# The McMillan–Mayer reduction of the grand ensemble

The grand partition function of a solution is a sum over the numbers and configurations of both solute and solvent. Carrying out the solvent sum first leaves the grand partition function of a one-component system. Its pressure is the osmotic pressure, and its interactions are the potentials of mean force at infinite dilution. We derive this reduction and obtain from it the virial expansion of the osmotic pressure.

## Premises and conventions

The system has volume $V$ and temperature $T$, and $\beta=1/kT$, where $k$ is Boltzmann's constant. We assume the following.

1. The configurations obey classical statistics. The $N$ solute particles are identical spheres with centres $\mathbf R^N=(\mathbf R_1,\dots,\mathbf R_N)$. The $M$ solvent molecules have coordinates $x^M=(x_1,\dots,x_M)$, each comprising a position and an orientation, with the measure normalised to $\int dx=V$. Other internal degrees of freedom are independent of the configuration.
2. The potential energy $U_{N,M}(\mathbf R^N,x^M)$ is such that the grand sums converge at finite $V$. It need not be a sum of pair terms.
3. Boundary conditions are periodic and there is no external field. The pure solvent is a single homogeneous fluid phase, isotropic in the limit $V\to\infty$.
4. The influence of solute particles on one another, direct or through the solvent, decays fast enough for the cluster coefficients defined below to have finite limits as $V\to\infty$. The activity series formed from them converges near zero solute activity, and the limit may be taken term by term.

The activities of solute and solvent are

$$
z=\frac{q\,e^{\beta\mu}}{\Lambda^3},\qquad z_s=\frac{q_s\,e^{\beta\mu_s}}{\Lambda_s^3},
$$

where $\mu$ is a chemical potential, $\Lambda$ a thermal de Broglie wavelength and $q$ the internal partition function of an isolated particle, rotation included. Both activities have the dimension of a number density. The grand partition function is

$$
\Xi(z,z_s)=\sum_{N=0}^\infty\sum_{M=0}^\infty\frac{z^N z_s^M}{N!\,M!}\int d\mathbf R^N\!\int dx^M\,e^{-\beta U_{N,M}} .
\tag{1}
$$

The solute concentration is the number density $c=\langle N\rangle/V$. Throughout, $T$ and $z_s$ are held fixed.

## Summing out the solvent

No term of Eq. (1) is negative, so the sums and integrals may be done in any order. We hold $N$ solute particles at fixed positions and sum over the solvent:

$$
Y_N(\mathbf R^N)=\sum_{M=0}^\infty\frac{z_s^M}{M!}\int dx^M\,e^{-\beta U_{N,M}} .
\tag{2}
$$

This is the grand partition function of the solvent in the field of the fixed solute particles, with their direct interaction included. For $N=0$ it is that of the pure solvent, $Y_0=\Xi(0,z_s)$. Define

$$
W_N(\mathbf R^N)=-kT\ln\frac{Y_N(\mathbf R^N)}{Y_0},
\tag{3}
$$

with $W_N=+\infty$ where $Y_N$ vanishes. Since $-kT\ln Y_N$ is a grand potential, $W_N$ is the reversible work of inserting the $N$ particles at the given positions into solvent that is open to a reservoir. Dividing Eq. (1) by $Y_0$ gives

$$
\frac{\Xi(z,z_s)}{\Xi(0,z_s)}=\sum_{N=0}^\infty\frac{z^N}{N!}\int d\mathbf R^N\,e^{-\beta W_N}.
\tag{4}
$$

The function $W_N$ contains the work of inserting each particle separately, which remains when the particles are far apart. By translational invariance (premise 3), the one-particle work $W_1$ is independent of position. We can therefore remove it from the energy and absorb it in the activity:

$$
w_N=W_N-NW_1,\qquad a=z\,e^{-\beta W_1}.
\tag{5}
$$

Then $w_0=w_1=0$ and $z^Ne^{-\beta W_N}=a^Ne^{-\beta w_N}$, so that

$$
\Xi^*(a)\equiv\frac{\Xi(z,z_s)}{\Xi(0,z_s)}=\sum_{N=0}^\infty\frac{a^N}{N!}\,Z_N,\qquad Z_N=\int d\mathbf R^N\,e^{-\beta w_N}.
\tag{6}
$$

This has the form of the grand partition function of a one-component gas with activity $a$ and potential energy $w_N$. The solvent enters through $W_1$ and the $w_N$, which depend on $T$ and $z_s$ but not on $z$. For a solvent of several species, Eq. (2) becomes a multiple sum with one activity per species, and Eqs. (3)–(6) are unchanged.

## The osmotic pressure

Let a rigid membrane, permeable to solvent and impermeable to solute, separate the solution from pure solvent. At equilibrium the two sides have the same $T$ and $\mu_s$, and hence the same $z_s$. The osmotic pressure is the difference of their pressures,

$$
\Pi=p(z,z_s)-p_0,\qquad p_0=p(0,z_s).
$$

For each homogeneous phase, $\beta p=\lim_{V\to\infty}V^{-1}\ln\Xi$. Subtracting this relation for the pure solvent from that for the solution gives

$$
\beta\Pi=\lim_{V\to\infty}\frac1V\ln\Xi^*(a).
\tag{7}
$$

Thus $\Xi(z,z_s)/\Xi(0,z_s)=e^{\beta\Pi V}$, in the sense that the logarithms per unit volume agree in the thermodynamic limit. Equations (6) and (7) are the McMillan–Mayer theorem. They describe the addition of solute at constant solvent chemical potential, during which the pressure of the solution changes as $p_0+\Pi$.

## The meaning of the effective interaction

### Mean force

Where $U_{N,M}$ is differentiable, take the gradient of Eq. (3) with respect to $\mathbf R_i$. Because $W_1$ and $Y_0$ are constants,

$$
-\nabla_i w_N=kT\,\frac{\nabla_iY_N}{Y_N}
=\frac1{Y_N}\sum_{M=0}^\infty\frac{z_s^M}{M!}\int dx^M\,(-\nabla_iU_{N,M})\,e^{-\beta U_{N,M}} .
\tag{8}
$$

The right side is the force on particle $i$ averaged over the solvent, with the $N$ solute particles fixed and no others present. Hence $w_N$ is a potential of mean force.

### Infinite dilution

In the full ensemble, the probability density for finding $N$ solute particles at $\mathbf R^N$, whatever the state of the solvent, is

$$
\frac{z^NY_N}{N!\,\Xi}=\frac{a^Ne^{-\beta w_N}}{N!\,\Xi^*}.
$$

The one-component system therefore reproduces the distribution of the solute at every concentration. There are $N!/(N-n)!$ ways to assign $n$ of the particles to $n$ given positions, so the $n$-particle density is

$$
\rho^{(n)}(\mathbf R^n)=\frac1{\Xi^*}\sum_{N\ge n}\frac{a^N}{(N-n)!}\int d\mathbf R_{n+1}\cdots d\mathbf R_N\,e^{-\beta w_N}.
\tag{9}
$$

As $a\to0$ at fixed $V$, the term $N=n$ leads and $\Xi^*\to1$, giving $\rho^{(n)}=a^n[e^{-\beta w_n}+O(a)]$. For $n=1$ this says that $c/a\to1$: the rescaled activity becomes the concentration at infinite dilution. The correlation functions $g^{(n)}=\rho^{(n)}/c^n$ then satisfy

$$
\lim_{c\to0}g^{(n)}(\mathbf R^n)=e^{-\beta w_n(\mathbf R^n)}.
\tag{10}
$$

The interactions in Eq. (6) are thus the potentials of mean force *at infinite dilution*, whatever the concentration at which Eq. (6) is used.

### Many-body terms

In a large isotropic system $w_2$ is a function $w(r)$ of the distance between the centres. We define the three-body term $\Delta w_3$ by

$$
w_3=w(r_{12})+w(r_{13})+w(r_{23})+\Delta w_3 .
\tag{11}
$$

It can be nonzero even when $U_{N,M}$ is pairwise additive. To show this, take solute particles with a pair potential $u(r)$ and a solvent of mutually noninteracting points, excluded from a sphere of volume $v_e$ around each solute centre. If $V_f$ is the volume left free, the solvent sum in Eq. (2) is $\sum_M(z_sV_f)^M/M!=e^{z_sV_f}$. The pure solvent has $p_0=kTz_s$, and so

$$
W_N=\sum_{i<j}u(r_{ij})+p_0\,(V-V_f).
$$

Here $V-V_f$ is the volume of the union of the exclusion spheres. For three spheres, inclusion and exclusion give $V-V_f=3v_e-v_{12}-v_{13}-v_{23}+v_{123}$, where $v_{ij}$ and $v_{123}$ are the volumes common to two and to all three. Treating one and two spheres in the same way, we find

$$
W_1=p_0v_e,\qquad w(r)=u(r)-p_0\,v_{12}(r),\qquad \Delta w_3=p_0\,v_{123}.
$$

This solvent adds a pair attraction proportional to $z_s$, and a repulsive three-body term wherever three exclusion spheres share a volume.

## The osmotic virial expansion

By premise 4, Eq. (7) can be expanded in the activity:

$$
\beta\Pi=\sum_{\ell\ge1}b_\ell\,a^\ell .
\tag{12}
$$

To find the cluster coefficients $b_\ell$, insert Eq. (6) in $\ln(1+t)=t-t^2/2+t^3/3-\cdots$ and collect powers of $a$. Since $Z_1=V$, we obtain $b_1=1$ and

$$
b_2=\frac{Z_2-Z_1^2}{2V},\qquad b_3=\frac{Z_3-3Z_1Z_2+2Z_1^3}{6V},
\tag{13}
$$

with the limit $V\to\infty$ understood.

From Eq. (1), $\langle N\rangle=z\,\partial\ln\Xi/\partial z$. Neither $\Xi(0,z_s)$ nor the ratio $a/z$ depends on $z$, so

$$
c=a\,\frac{\partial(\beta\Pi)}{\partial a}=a+2b_2a^2+3b_3a^3+\cdots .
\tag{14}
$$

The linear coefficient is nonzero, so the series can be inverted near $a=0$. Put $a=c+\alpha_2c^2+\alpha_3c^3+\cdots$ in Eq. (14). The terms in $c^2$ and $c^3$ require $\alpha_2+2b_2=0$ and $\alpha_3+4b_2\alpha_2+3b_3=0$, whence

$$
a=c-2b_2c^2+(8b_2^2-3b_3)c^3+\cdots .
$$

Substitution in Eq. (12) gives

$$
\frac{\Pi}{kT}=c+B_2c^2+B_3c^3+\cdots,\qquad B_2=-b_2,\quad B_3=4b_2^2-2b_3 .
\tag{15}
$$

The first term is van 't Hoff's law.

Now introduce the Mayer function $f(r)=e^{-\beta w(r)}-1$. Taking one particle as the origin gives $Z_2-Z_1^2=V\int f\,d^3r$, so $b_2=\tfrac12\int f\,d^3r$. Integration over angles yields

$$
\boxed{\,B_2(T,z_s)=-2\pi\int_0^\infty\left[e^{-w(r)/kT}-1\right]r^2\,dr\,}
\tag{16}
$$

Distances at which $w>0$ raise the osmotic pressure at this order, and distances at which $w<0$ lower it.

For the third coefficient write $f_{ij}=f(r_{ij})$ and $E=(1+f_{12})(1+f_{13})(1+f_{23})$. By Eq. (11), the integrand of $Z_3-3Z_1Z_2+2Z_1^3$ is

$$
Ee^{-\beta\Delta w_3}-(3+f_{12}+f_{13}+f_{23})+2
=f_{12}f_{13}+f_{12}f_{23}+f_{13}f_{23}+f_{12}f_{13}f_{23}+E\left(e^{-\beta\Delta w_3}-1\right).
$$

Each product of two Mayer functions factorises and integrates to $V(2b_2)^2$. The three together contribute $2b_2^2$ to $b_3$ and cancel the term $4b_2^2$ in $B_3$. With particle 1 at the origin, what remains is

$$
B_3=-\frac13\int d\mathbf R_2\,d\mathbf R_3\left[f_{12}f_{13}f_{23}+E\left(e^{-\beta\Delta w_3}-1\right)\right].
\tag{17}
$$

The three-body term first appears at order $c^3$, and Eq. (16) holds without any assumption of pairwise additivity.

## Illustration: a model of silica spheres in cyclohexane

We represent hard-sphere-like silica colloids in cyclohexane by an assumed potential of mean force, a hard core of diameter $\sigma$ with a thin well of width $\delta$ and depth $\varepsilon$:

$$
w(r)=\begin{cases}\infty,&r<\sigma,\\-\varepsilon,&\sigma\le r<\lambda\sigma,\\0,&r\ge\lambda\sigma,\end{cases}\qquad \lambda=1+\frac{\delta}{\sigma}.
$$

The well stands for the direct and solvent-mediated attraction together, at the temperature and solvent activity of the reservoir. The Mayer function is $-1$ in the core and $e^{\beta\varepsilon}-1$ in the well. In terms of the particle volume $v_0=\pi\sigma^3/6$, Eq. (16) gives

$$
B_2=4v_0\left[1-(\lambda^3-1)\left(e^{\beta\varepsilon}-1\right)\right].
\tag{18}
$$

For pure hard spheres, with $\varepsilon=0$ and $\Delta w_3=0$, the integrand of Eq. (17) is $-1$ when all three distances are below $\sigma$ and zero otherwise. At fixed $r_{12}=r<\sigma$, particle 3 must lie in the lens common to two spheres of radius $\sigma$, of volume

$$
v_L(r)=2\pi\int_{r/2}^{\sigma}(\sigma^2-s^2)\,ds=\frac{4\pi}{3}\sigma^3-\pi\sigma^2r+\frac{\pi}{12}r^3 .
$$

Therefore

$$
B_3^{\rm HS}=\frac{4\pi}{3}\int_0^\sigma v_L(r)\,r^2\,dr=\frac{5\pi^2}{18}\sigma^6=10\,v_0^2 .
\tag{19}
$$

We assume a diameter $\sigma$ of 40 nm, a well width $\delta$ of 1 nm, a reduced depth $\beta\varepsilon$ of 0.5 and a particle mass density $\rho_p$ of 2000 kg/m³. The results below belong to this model and are not measured properties of silica or cyclohexane.

Let the temperature be 298 K and the mass of colloid per unit volume of solution, $\rho_m$, be 40 kg/m³. The volume fraction $\phi=\rho_m/\rho_p$ is then 0.020, the concentration $c=\phi/v_0$ is 5.97 × 10²⁰ m⁻³, and the van 't Hoff pressure $ckT$ is 2.456 Pa. Equation (18), and Eq. (15) taken to second order, give:

| Quantity | Hard core alone | Hard core and well |
|---|---|---|
| $B_2$ (nm³) | 1.34 × 10⁵ | 1.27 × 10⁵ |
| $B_2/v_0$ | 4 | 3.80 |
| $B_2c$ | 0.0800 | 0.0760 |
| $ckT(1+B_2c)$ (Pa) | 2.652 | 2.642 |

The well lowers $B_2$ by 5.0 percent and leaves it positive, so the second-order osmotic pressure exceeds the van 't Hoff value. By Eq. (18), $B_2$ would vanish at $\beta\varepsilon=\ln[\lambda^3/(\lambda^3-1)]$, which is 2.64 for this width.

The fall of $B_2/v_0$ from the hard-core value 4 is slow at first and steepens as the well deepens, as the plot of Eq. (18) against $\beta\varepsilon$ shows for $\sigma$ = 40 nm and widths of 0.5, 1 and 2 nm. A wider well brings $B_2$ to zero at a smaller depth, beyond which the second-order osmotic pressure lies below the van 't Hoff value. At the assumed depth of 0.5, the hard core dominates for all three widths.

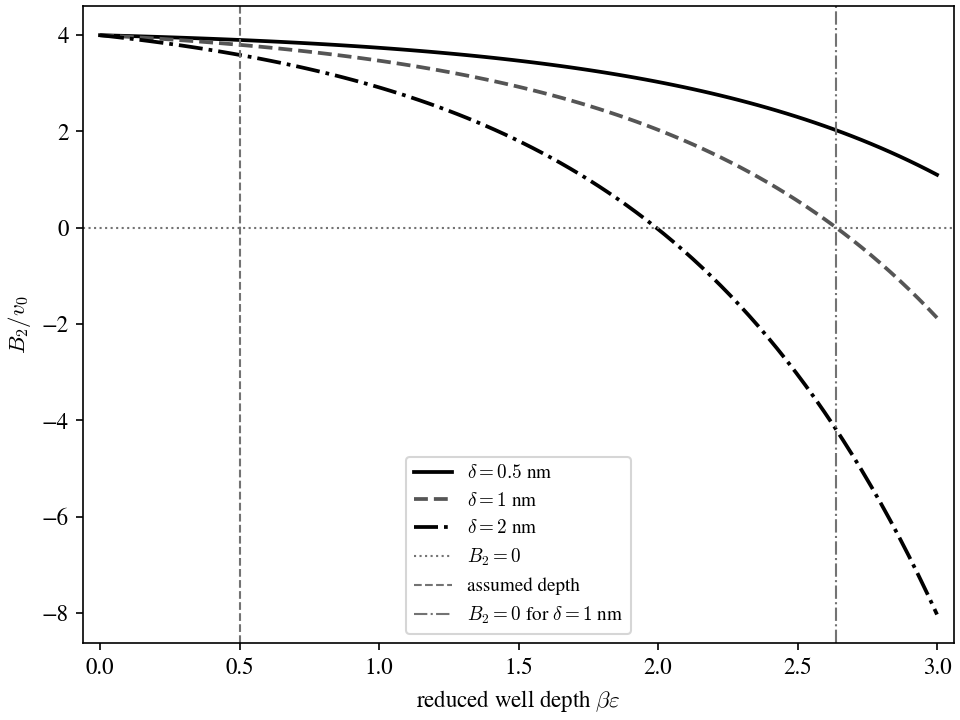

For the hard core alone, the third-order contribution to $\Pi/ckT$ is $10\phi^2$, or 0.0040. At this concentration it is about as large as the decrease of 0.0040 that the well produces in $B_2c$. The two contributions scale differently, as $c^2$ and as $c$, so the pair interaction is isolated by the limit $B_2=\lim_{c\to0}(\Pi/ckT-1)/c$, taken at fixed temperature and solvent activity.